# Reading a hopping barrier from the zero-bias line

A ferroelectric film that has been stored in one state remembers it: dipoles, each made of a dopant and an oxygen vacancy, have aligned and produce an internal bias field. Write the opposite state, and this bias at first works against it (orange). As vacancies hop to their other sites, the bias changes sign and supports the new state (purple). The map comes from a two-site hopping model with a local field of fixed strength. Follow the grey line, where the bias is zero.

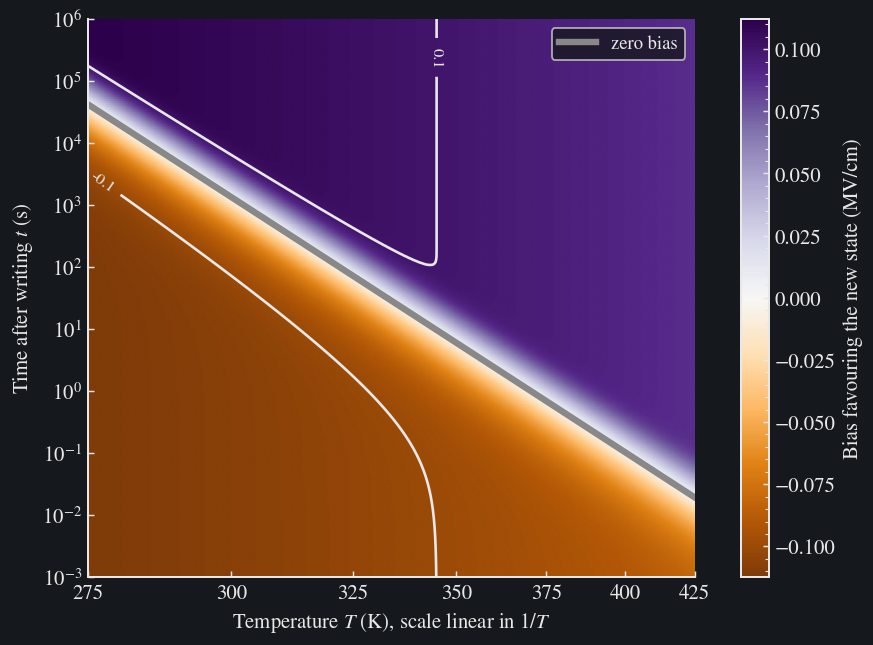

Read against the logarithmic time axis, the line gives:

| $T$ (K) | $1000/T$ (K⁻¹) | Time of zero bias (s) |
|---|---|---|
| 275 | 3.64 | $4\times10^4$ |
| 300 | 3.33 | $1.3\times10^3$ |
| 325 | 3.08 | 70 |
| 350 | 2.86 | your reading |
| 375 | 2.67 | 0.7 |
| 400 | 2.50 | 0.1 |

## What the table shows

The line is straight, yet equal steps in temperature don't buy equal speed-ups. Going from 275 to 300 K shortens the wait about 30-fold; going from 375 to 400 K shortens it only 7-fold. The temperature ticks crowd together towards the right by just the amount that hides this.

A straight line of $\ln t$ against $1/T$ means that one energy governs the wait. With $k_B$ the Boltzmann constant, two points on the line give it:

$$E=k_B\,\frac{\ln(t_1/t_2)}{1/T_1-1/T_2}$$

The first and last rows yield

$$E=\frac{8.617\times10^{-5}\times\ln(4\times10^5)}{1.136\times10^{-3}}\ \text{eV}\approx0.98\ \text{eV}.$$

A 20 % misreading at one end shifts this by only about 0.015 eV, because the time enters through its logarithm.

Now fill the empty row and pair it with 400 K. You should find the same energy to within about 0.1 eV. The shorter span makes each reading error count for more.

## What the energy means

This is the barrier that a vacancy must climb to hop. The strength of the bias doesn't enter: zero is reached when half of the change in alignment is complete, whatever its size. That always takes $\ln 2$ relaxation times, a constant factor that moves the line without tilting it.

The model's input barrier, a round number and not a measured one, is 1 eV above the mean energy of the two sites. The slope lies slightly lower for a physical reason: the local field lowers the climb into the favoured site by 0.03 eV, and those hops dominate the relaxation. The line therefore measures an effective barrier, about 0.02 eV below the input. That difference is about as small as the error of reading the line by eye.